\subsection*{Premises}

\textbf{Student.} Take a III--V wire in which zincblende and wurtzite stacking are mixed, with a fraction $p$ of hexagonal bilayers. I want to know over what distance the lateral position of one bilayer still predicts that of another, and I doubt that the single number $p$ can settle it.

\textbf{Lecturer.} It does once we add a premise about the statistics. The geometry comes first. By a bilayer I mean a triangular net of group-III atoms together with the net of group-V atoms bonded to them along the wire axis, so that the two nets share one lateral position. The net has primitive vectors $\mathbf a_1$ and $\mathbf a_2$ of equal length, at an angle $\pi/3$. The vector $\mathbf t=(\mathbf a_1+\mathbf a_2)/3$ leads from a site to the centre of a triangle of sites, and $3\mathbf t$ is a vector of the net.

The first premise is that the bilayers $n=0,1,2,\dots$ are translated copies of one another, with displacements
\begin{equation}
\mathbf R_n=x_n\,\mathbf t+n\,d\,\hat{\mathbf z},\qquad s_n\equiv x_n-x_{n-1}=\pm1 .
\label{eq:stack}
\end{equation}
Here $\hat{\mathbf z}$ is the axis, $d$ is the bilayer spacing and $x_n$ is an integer. Its remainders $0,1,2$ on division by 3 are the positions A, B, C. I call $s_n$ the sign of the step into bilayer $n$.

\textbf{Student.} If all bilayers are copies of one another, how can one be hexagonal and another cubic?

\textbf{Lecturer.} The character is defined by the two neighbours. Bilayer $n$ is hexagonal if they have the same position, as for the B in ABA, which means $s_{n+1}=-s_n$. It is cubic if they differ, as for the B in ABC, which means $s_{n+1}=s_n$. A stack of cubic bilayers keeps its sign and is zincblende, either ABCABC or its twin ACBACB. A stack of hexagonal bilayers alternates in sign and is wurtzite, ABAB. One hexagonal bilayer between cubic ones is a twin plane.

The second premise is that each bilayer $n\ge1$ is hexagonal with the same probability $p$, independently of all the others. The third is that $s_1$ is $+1$ or $-1$ with equal probability, independently of these characters. Angle brackets will denote the average over wires drawn by these rules.

\textbf{Student.} Why insist on independence? I would expect the hexagonal fraction to be enough.

\textbf{Lecturer.} Place a hexagonal bilayer at every $L$th position, so that the fraction is $1/L$. The signs then form runs of $L$ plus signs and $L$ minus signs, and any $2L$ consecutive signs add to zero. Every bilayer has the same position as the one $2L$ further on, so that wire keeps its order over any distance. We shall find that independent placement loses the order for every $0<p<1$. The fraction therefore does not determine the answer without the second premise.

\subsection*{The phase correlation}

\textbf{Student.} What do we average? The difference $x_{n+m}-x_n$ will not do, because differences of 0 and 3 describe the same position.

\textbf{Lecturer.} So we take a function of $x_n$ with period 3. With a bar for the complex conjugate, put
\begin{equation}
\omega=e^{2\pi i/3},\qquad \omega^3=1,\qquad \omega\bar\omega=1,\qquad \omega+\bar\omega=-1 .
\label{eq:omega}
\end{equation}
The stacking phase of bilayer $n$ is $\omega^{x_n}$, and its correlation over $m\ge0$ bilayers is
\begin{equation}
G(m)=\left\langle\omega^{x_{n+m}-x_n}\right\rangle=\left\langle\omega^{s_{n+1}+\dots+s_{n+m}}\right\rangle .
\label{eq:G}
\end{equation}

\textbf{Student.} You have dropped $n$ on the left, and you are describing a probability by something that looks complex.

\textbf{Lecturer.} Both points follow from the premises. If the two values of $s_n$ are equally likely, then $s_{n+1}=+1$ has probability $\frac12(1-p)+\frac12p=\frac12$. By induction the two values are equally likely at every step. The later signs follow from $s_{n+1}$ through characters that are independent of it and have the same distribution everywhere, so the average does not depend on $n$.

Next, reversing all signs leaves every character unchanged. It therefore leaves the probability of a stack unchanged, while it turns the phase factor in \eqref{eq:G} into its conjugate. Hence $G$ is real. Let $P_j(m)$ be the probability that $x_{n+m}-x_n$ has remainder $j$. The same reversal gives $P_1=P_2=(1-P_0)/2$, so that $G=P_0+\omega P_1+\bar\omega P_2=P_0-(1-P_0)/2$. Solving for $P_0$ gives
\begin{equation}
P_0(m)=\frac{1+2G(m)}{3},\qquad P_1(m)=P_2(m)=\frac{1-G(m)}{3}.
\label{eq:P}
\end{equation}
Thus $G$ fixes all three probabilities. It equals 1 when the two bilayers are certain to have the same position, and it vanishes when the three relative positions are equally likely.

\textbf{Student.} Then I can finish in one line. Each step contributes $\langle\omega^{s}\rangle=(\omega+\bar\omega)/2=-1/2$, so $G(m)=(-1/2)^m$.

\textbf{Lecturer.} That factorisation needs independent signs, whereas our premise makes the changes of sign independent. Each product $s_ns_{n+1}$ is $+1$ with probability $1-p$ and $-1$ with probability $p$, so its mean is $1-2p$. Since $s_k^2=1$, the product $s_ns_{n+m}$ is a product of $m$ such independent factors, and
\begin{equation}
\langle s_ns_{n+m}\rangle=(1-2p)^m .
\label{eq:sign}
\end{equation}
The signs are correlated unless $p=1/2$. At that value each new sign is equally likely to be $+1$ or $-1$ whatever came before, so your formula holds there, and the general result must reproduce it.

\subsection*{The transfer matrix}

\textbf{Student.} With correlated signs I seem to need a sum over all $2^m$ sequences.

\textbf{Lecturer.} We can do that sum one step at a time, because the probability of the next sign depends on the past through the last sign alone. Set $n=0$ and split the average according to that last sign $\sigma=\pm1$:
\begin{equation}
u_\sigma(m)=\left\langle\omega^{s_1+\dots+s_m}\,\delta_{s_m,\sigma}\right\rangle,\qquad G(m)=u_+(m)+u_-(m).
\end{equation}
Here $\delta$ is the Kronecker symbol and $m\ge1$. A sequence with $s_{m+1}=\sigma$ arises in two ways. Either $s_m=\sigma$ and bilayer $m$ is cubic, or $s_m=-\sigma$ and bilayer $m$ is hexagonal. The character of bilayer $m$ is independent of $s_1,\dots,s_m$, so its probability factors out of the average. In both cases the new step multiplies the phase by $\omega^\sigma$. Therefore
\begin{equation}
u_\sigma(m+1)=\omega^\sigma\left[(1-p)\,u_\sigma(m)+p\,u_{-\sigma}(m)\right].
\end{equation}
For the column $\mathbf u=(u_+,u_-)^{\mathsf T}$ this reads $\mathbf u(m+1)=T\,\mathbf u(m)$, with
\begin{equation}
T=\begin{pmatrix}\omega&0\\0&\bar\omega\end{pmatrix}M,\qquad
M=\begin{pmatrix}1-p&p\\p&1-p\end{pmatrix}.
\label{eq:T}
\end{equation}
The third premise gives $\mathbf u(1)=(\omega/2,\bar\omega/2)^{\mathsf T}$. Because $M$ leaves the column $(1/2,1/2)^{\mathsf T}$ unchanged, $\mathbf u(1)$ is $T$ applied to that column. Hence, for all $m\ge0$,
\begin{equation}
G(m)=\begin{pmatrix}1&1\end{pmatrix}T^m\begin{pmatrix}1/2\\1/2\end{pmatrix}.
\label{eq:GT}
\end{equation}

\textbf{Student.} A matrix of transition probabilities has an eigenvalue 1. How can this expression decay?

\textbf{Lecturer.} The matrix of probabilities is $M$. Its eigenvalues are 1, for the column $(1,1)^{\mathsf T}$, and $1-2p$, for $(1,-1)^{\mathsf T}$. The first expresses conservation of probability and the second is the factor in \eqref{eq:sign}. The columns of $T$ do not add to 1, because of the phase factors, so we have to find its eigenvalues afresh. From \eqref{eq:omega} and \eqref{eq:T},
\begin{equation}
\begin{aligned}
\operatorname{tr}T&=(1-p)(\omega+\bar\omega)=-(1-p),\\
\det T&=\omega\bar\omega\left[(1-p)^2-p^2\right]=1-2p .
\end{aligned}
\label{eq:trdet}
\end{equation}
The characteristic equation is therefore
\begin{equation}
\lambda^2+(1-p)\lambda+(1-2p)=0 ,
\label{eq:char}
\end{equation}
with discriminant
\begin{equation}
\Delta=(1-p)^2-4(1-2p)=p^2+6p-3=(p+3)^2-12 .
\end{equation}
Its roots are
\begin{equation}
\boxed{\;\lambda_\pm=\frac{-(1-p)\pm\sqrt{p^2+6p-3}}{2}\;}
\label{eq:lambda}
\end{equation}
The discriminant increases from $-3$ at $p=0$ to $4$ at $p=1$, and it vanishes where $p+3=\sqrt{12}$, that is at
\begin{equation}
p_c=2\sqrt3-3=0.464 .
\end{equation}
The eigenvalues are a complex conjugate pair for $p<p_c$, coincide at $p_c$, and are real and distinct for $p>p_c$.

\textbf{Student.} I would like a check that does not rely on the matrix.

\textbf{Lecturer.} By the Cayley--Hamilton theorem $T$ satisfies its own characteristic equation. Multiply that matrix equation by $T^m$ and insert it between the row and the column of \eqref{eq:GT}. The result is
\begin{equation}
G(m+2)+(1-p)\,G(m+1)+(1-2p)\,G(m)=0 ,
\label{eq:rec}
\end{equation}
with $G(0)=1$ and $G(1)=-1/2$. The next two values are
\begin{equation}
G(2)=\frac{3p-1}{2},\qquad G(3)=\frac{3p^2-6p+2}{2},
\end{equation}
and \eqref{eq:P} turns them into $P_0(2)=p$ and $P_0(3)=(1-p)^2$. Now count directly. A stack returns to its position after two steps when the bilayer in between is hexagonal, which has probability $p$. Three signs add to a multiple of 3 when they are all equal and not otherwise. That requires two cubic bilayers and has probability $(1-p)^2$. Both counts agree with the recurrence.

\textbf{Student.} A given wire starts with one definite sign. Do the eigenvalues depend on your having averaged over the two?

\textbf{Lecturer.} They do not, since the first sign does not enter $T$. For $s_1=+1$ the starting column is $\mathbf u(1)=(\omega,0)^{\mathsf T}$, and the correlation with bilayer 0 is a complex sequence that obeys \eqref{eq:rec} for $m\ge1$. Starting with $s_1=-1$ gives the conjugate sequence, and $G$ is the real part of either.

\subsection*{The solution for each range of $p$}

\textbf{Student.} An eigenvalue tells me nothing if its weight in $G$ happens to vanish.

\textbf{Lecturer.} Then we compute the weights. For $\Delta\ne0$ the general solution of \eqref{eq:rec} is a combination of $\lambda_+^m$ and $\lambda_-^m$ with weights $w_+$ and $w_-$, where $\lambda^0=1$ by convention. The condition $G(0)=1$ gives $w_++w_-=1$. The condition $G(1)=-1/2$ then reads
\begin{equation}
-\frac{1-p}{2}+(w_+-w_-)\frac{\sqrt\Delta}{2}=-\frac12 ,
\end{equation}
so that $w_+-w_-=-p/\sqrt\Delta$. Hence
\begin{equation}
G(m)=w_+\lambda_+^m+w_-\lambda_-^m,\qquad w_\pm=\frac12\left(1\mp\frac{p}{\sqrt\Delta}\right).
\label{eq:sol}
\end{equation}
Below $p_c$ the root $\sqrt\Delta=i\sqrt{-\Delta}$ is imaginary, and both weights have real part $1/2$. Above $p_c$ we have $w_->1/2$, while $w_+$ vanishes where $\Delta=p^2$, which is the single point $p=1/2$. There $\lambda_-=-1/2$ and $w_-=1$, and we recover your $(-1/2)^m$.

\textbf{Student.} Below $p_c$ you now have complex weights and complex eigenvalues for a real correlation.

\textbf{Lecturer.} The two terms are conjugates, so their sum is real. Write $\lambda_\pm=re^{\pm i\theta}$ with $0<\theta<\pi$. The product of the eigenvalues is $r^2$ and their sum is $2r\cos\theta$, so \eqref{eq:trdet} gives
\begin{equation}
r=\sqrt{1-2p},\qquad \cos\theta=-\frac{1-p}{2\sqrt{1-2p}}\qquad(p<p_c).
\label{eq:polar}
\end{equation}
The modulus is real because $p_c<1/2$. The weights become $w_\pm=(1\pm i\kappa)/2$, and twice the real part of $w_+\lambda_+^m$ is
\begin{equation}
G(m)=r^m\left(\cos m\theta-\kappa\sin m\theta\right),\qquad \kappa=\frac{p}{\sqrt{3-6p-p^2}} .
\label{eq:osc}
\end{equation}
This is a damped oscillation with period $2\pi/\theta$ in $m$. At $p=0$ we have $r=1$, $\theta=2\pi/3$ and $\kappa=0$. Then $G(m)=\cos(2\pi m/3)$, which is the undamped period of three bilayers of zincblende.

\textbf{Student.} The cubic segments still have period three when twins are present. Why should the period change?

\textbf{Lecturer.} Because $G$ also counts the pairs of bilayers that lie in different segments. To find the direction of the change, differentiate the ratio in \eqref{eq:polar}:
\begin{equation}
\frac{d}{dp}\,\frac{1-p}{\sqrt{1-2p}}=\frac{p}{(1-2p)^{3/2}} .
\end{equation}
This is positive for $0<p<p_c$, so $\cos\theta$ falls and $\theta$ rises. At $p_c$ the imaginary part of the eigenvalues vanishes and their real part is negative, so $\theta$ reaches $\pi$. The period therefore shortens continuously from three bilayers to two. The derivative vanishes at $p=0$, so the shift begins at second order in $p$, whereas the damping begins at first order.

\textbf{Student.} And above $p_c$ the oscillation stops?

\textbf{Lecturer.} Its period stays at two. The sum of the eigenvalues is negative for $p<1$, so the negative root $\lambda_-$ has the larger modulus. Its weight is positive, and $G$ alternates in sign at large $m$. The product $1-2p$ shows that $\lambda_+$ is negative for $p_c<p<1/2$ and positive for $p>1/2$. At $p=1$ the eigenvalues are $\pm1$, and \eqref{eq:sol} gives $G(m)=\frac14+\frac34(-1)^m$. By \eqref{eq:P}, $P_0$ is then 1 for even $m$ and 0 for odd $m$, which is wurtzite.

\textbf{Student.} Your weights diverge at $p_c$. That looks like a singularity in the structure of the wire.

\textbf{Lecturer.} The recurrence \eqref{eq:rec} has coefficients that are polynomials in $p$, and its starting values are constants. Each $G(m)$ is thus a polynomial in $p$ and passes smoothly through $p_c$. The divergences of the two terms in \eqref{eq:sol} cancel. At $p_c$ the double root is $-(1-p_c)/2=\sqrt3-2$, and the solution of a recurrence with a double root has the form $(1+bm)\lambda^m$. The condition $G(1)=-1/2$ requires $1+b=(2+\sqrt3)/2$, so that
\begin{equation}
G(m)=\left(1+\frac{\sqrt3}{2}\,m\right)\left(\sqrt3-2\right)^m\qquad(p=p_c).
\end{equation}

\subsection*{The correlation length}

\textbf{Student.} I asked for a distance, and I still have none.

\textbf{Lecturer.} Let $\rho$ be the larger of the two moduli. Define the correlation length $\xi$, counted in bilayers, by $\rho^m=e^{-m/\xi}$. Then
\begin{equation}
\xi=-\frac{1}{\ln\rho},\qquad
\rho=\begin{cases}\sqrt{1-2p},&p\le p_c,\\[2pt] \frac12\left(1-p+\sqrt\Delta\right),&p\ge p_c.\end{cases}
\label{eq:xi}
\end{equation}
The first branch falls from 1 to $2-\sqrt3$. The second has the derivative $\frac12[(p+3)/\sqrt\Delta-1]$, which is positive because $\Delta<(p+3)^2$, so it rises from $2-\sqrt3$ back to 1 at $p=1$. Hence $\rho<1$ for every $0<p<1$. The correlation decays and all three probabilities in \eqref{eq:P} tend to $1/3$, which is the loss of order that I promised.

The shortest length is $1/\ln(2+\sqrt3)=0.759$ bilayers and occurs at $p_c$. At $p=1/2$, where the signs are independent, it has already risen to $1/\ln2=1.44$ bilayers.

\textbf{Student.} For rare hexagonal bilayers I would have guessed that $\xi$ is just the distance between them, and that the decay factor is $1-p$, the chance that a bilayer is cubic.

\textbf{Lecturer.} Your guess gives the leading order. Successive hexagonal bilayers are $l$ steps apart with probability $p(1-p)^{l-1}$, and this geometric distribution has mean $1/p$. But $r^2=(1-p)^2-p^2$, so $r$ is smaller than $1-p$, by an amount of second order in $p$. Expanding $-\ln(1-2p)=2p\,[1+p+O(p^2)]$ gives
\begin{equation}
\xi=-\frac{2}{\ln(1-2p)}=\frac1p-1+O(p).
\label{eq:small}
\end{equation}
As $p\to0$, the correlation length falls short of the mean spacing $1/p$ of hexagonal bilayers by one bilayer.

The correlation length $\xi$ from \eqref{eq:xi} is plotted against $p$ on a logarithmic vertical scale, together with your guess $1/p$. The two run close together on the zincblende side, but $\xi$ then drops to a cusp of 0.759 bilayers at $p_c=0.464$, where the eigenvalues coincide. Beyond the cusp it grows again and diverges as the stack approaches wurtzite, although the spacing of the hexagonal bilayers keeps falling.

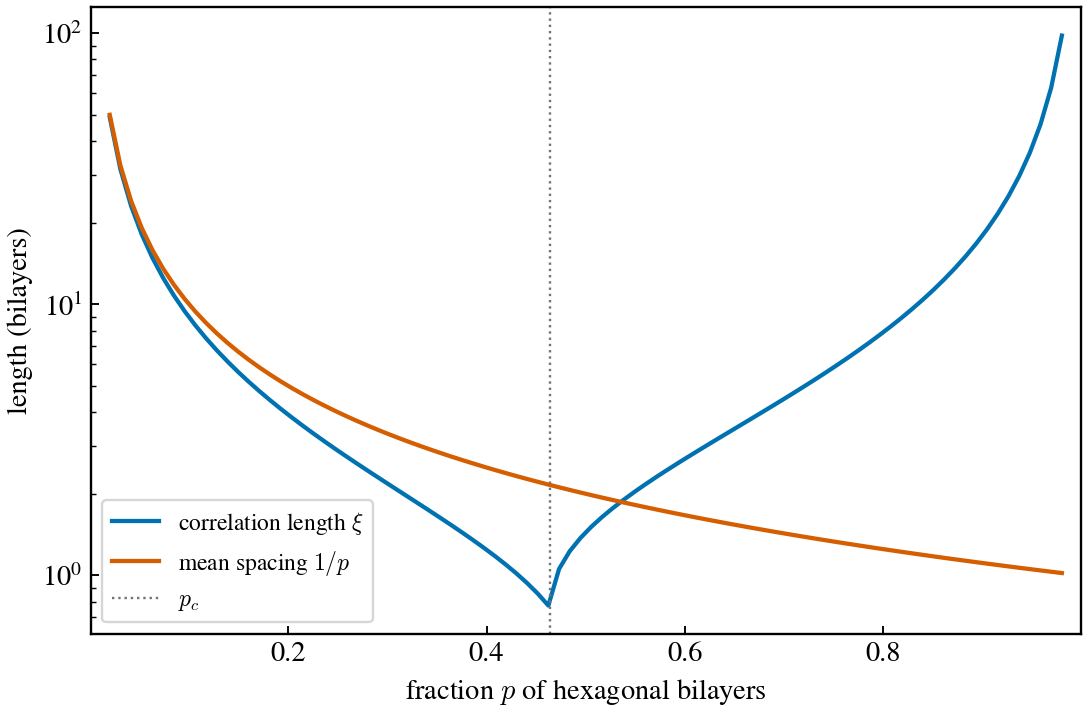

\textbf{Student.} Yet \eqref{eq:sign} decays with the length $-1/\ln(1-2p)$, half of yours. How can the phase be remembered for longer than the signs from which it is built?

\textbf{Lecturer.} The diagonal matrix in \eqref{eq:T} has determinant 1, so $T$ and $M$ have the same determinant $1-2p$. In $M$ one eigenvalue is 1, and the other carries the whole determinant. In $T$, below $p_c$, the eigenvalues are conjugate and have equal moduli, so each modulus is the square root of the determinant. Taking logarithms gives the factor of two for all $0<p<p_c$.

\subsection*{The diffracted intensity}

\textbf{Student.} Does $G$ determine anything besides the probabilities \eqref{eq:P}?

\textbf{Lecturer.} It determines the diffracted intensity, under a fourth premise: the wave is scattered once, with the same amplitude from every bilayer. Choose a scattering vector whose lateral part $\mathbf g$ has $\mathbf g\cdot\mathbf a_1=2\pi$ and $\mathbf g\cdot\mathbf a_2=0$, and whose axial part is $q/d$. Then $\mathbf g\cdot\mathbf t=2\pi/3$, and by \eqref{eq:stack} bilayer $n$ scatters with the phase factor $\omega^{x_n}e^{iqn}$. Among $N$ bilayers there are $N-|m|$ ordered pairs with index difference $m$. The mean intensity per bilayer, in units of that of a single bilayer, is therefore
\begin{equation}
\frac1N\Bigl\langle\Bigl|\sum_{n=0}^{N-1}\omega^{x_n}e^{iqn}\Bigr|^2\Bigr\rangle
=\sum_{|m|<N}\Bigl(1-\frac{|m|}{N}\Bigr)G(|m|)\,e^{iqm}.
\end{equation}
For $0<p<1$ the sum of $|G(m)|$ converges, since $\rho<1$. By dominated convergence the limit $N\to\infty$ is $S(q)=2\operatorname{Re}F(e^{iq})-1$, where $F(z)=\sum_{m\ge0}G(m)z^m$. Multiply \eqref{eq:rec} by $z^{m+2}$ and sum over $m\ge0$. This gives $F-1+z/2+(1-p)z(F-1)+(1-2p)z^2F=0$, or
\begin{equation}
F(z)=\frac{1+(\frac12-p)z}{Q(z)},\qquad Q(z)=1+(1-p)z+(1-2p)z^2 .
\end{equation}
With $z=e^{iq}$ we then have
\begin{equation}
S(q)=\frac{\operatorname{Re}\left\{\left[1-pz-(1-2p)z^2\right]Q(\bar z)\right\}}{|Q(z)|^2}.
\end{equation}
In the numerator the coefficient of $\cos2q$ is $(1-2p)-(1-2p)=0$. That of $\cos q$ is $(1-p)-p-(1-2p)[(1-p)+p]=0$. The constant is $1-p(1-p)-(1-2p)^2=3p(1-p)$. For the denominator use $Q(z)/z=(1-p)(1+2\cos q)-2ip\sin q$. The result is
\begin{equation}
S(q)=\frac{3p(1-p)}{(1-p)^2(1+2\cos q)^2+4p^2\sin^2q}.
\label{eq:S}
\end{equation}

\textbf{Student.} Then the complex pair should give two peaks, at $q=\pm\theta$, which merge at $p_c$.

\textbf{Lecturer.} The peaks lie elsewhere and merge earlier. For $0<p<1/2$, complete the square in $\cos q$ in the denominator:
\begin{equation}
|Q|^2=4(1-2p)(\cos q-c_0)^2-\frac{p^2\Delta}{1-2p},\qquad c_0=-\frac{(1-p)^2}{2(1-2p)} .
\end{equation}
There are two maxima in each period $2\pi$, at $q=\pm q_0$ with $\cos q_0=c_0$, as long as $c_0>-1$. That condition is $p^2+2p-1<0$, or $p<\sqrt2-1=0.414$. Between this value and $p_c$ the eigenvalues are still complex, but $S$ has a single maximum, at $q=\pi$. Where there are two maxima, their height is
\begin{equation}
S(q_0)=\frac{3(1-p)(1-2p)}{p\,(3-6p-p^2)} .
\label{eq:height}
\end{equation}
The intensity falls to half of this where the two terms of $|Q|^2$ are equal, that is at
\begin{equation}
\cos q=c_0\pm\frac{p\sqrt{-\Delta}}{2(1-2p)},
\label{eq:half}
\end{equation}
provided both values lie between $-1$ and $1$.

The eigenvalues and the forms of $G$ thus hold for identical, equally spaced bilayers with independent characters, one constant $p$ and equally likely first signs. The intensity \eqref{eq:S} requires in addition single scattering, $0<p<1$ and the limit of a long stack.

\subsection*{A zinc-doped InP wire with frequent twins}

\textbf{Student.} Then take a zinc-doped InP wire with $p=0.1$. Where does the zinc enter?

\textbf{Lecturer.} In this model it enters through the given value of $p$. To convert bilayers into lengths I assume a spacing $d=0.34$ nm, so the lengths in nanometres are the model's. Hexagonal bilayers are on average 10 bilayers apart, or 3.40 nm. A fraction $(1-p)^2=0.81$ of them have two cubic neighbours and are isolated twin planes.

The discriminant is $\Delta=-2.39$, so we are below $p_c$, and \eqref{eq:lambda} gives
\begin{equation}
\lambda_\pm=-0.450\pm 0.773\,i .
\end{equation}
From \eqref{eq:polar} and \eqref{eq:osc}, the modulus is $r=0.894$, the angle is $\theta=2.098$ rad and $\kappa=0.0647$. The period is 2.995 bilayers. Equations \eqref{eq:osc} and \eqref{eq:P} give these values:

\begin{center}
\begin{tabular}{rrr}
$m$ & $G(m)$ & $P_0(m)$\\ \hline
1 & $-0.500$ & $0$\\
2 & $-0.350$ & $0.100$\\
3 & $0.715$ & $0.810$\\
6 & $0.511$ & $0.674$\\
9 & $0.365$ & $0.577$\\
20 & $-0.041$ & $0.306$\\
30 & $0.035$ & $0.356$
\end{tabular}
\end{center}

\textbf{Student.} So with a twin plane at every tenth bilayer, two bilayers 20 apart would be certain to have the same position. With the same fraction placed independently, the probability is 0.306, below even the $1/3$ of uncorrelated positions.

\textbf{Lecturer.} Yes, because the damped oscillation is negative at $m=20$. In diffraction the maxima lie at $q=\pm q_0$ with $q_0=2.102$, compared with $2\pi/3=2.094$ for zincblende. Their height from \eqref{eq:height} is 9.04, and their full width at half height from \eqref{eq:half} is 0.225 in $q$, or 0.662 nm$^{-1}$ in axial wave number. The distance you asked for follows from \eqref{eq:xi}: the envelope of the stacking phase correlation falls by a factor $e$ over
\begin{equation}
\xi=8.96\ \text{bilayers},\qquad \xi d=3.05\ \text{nm}.
\end{equation}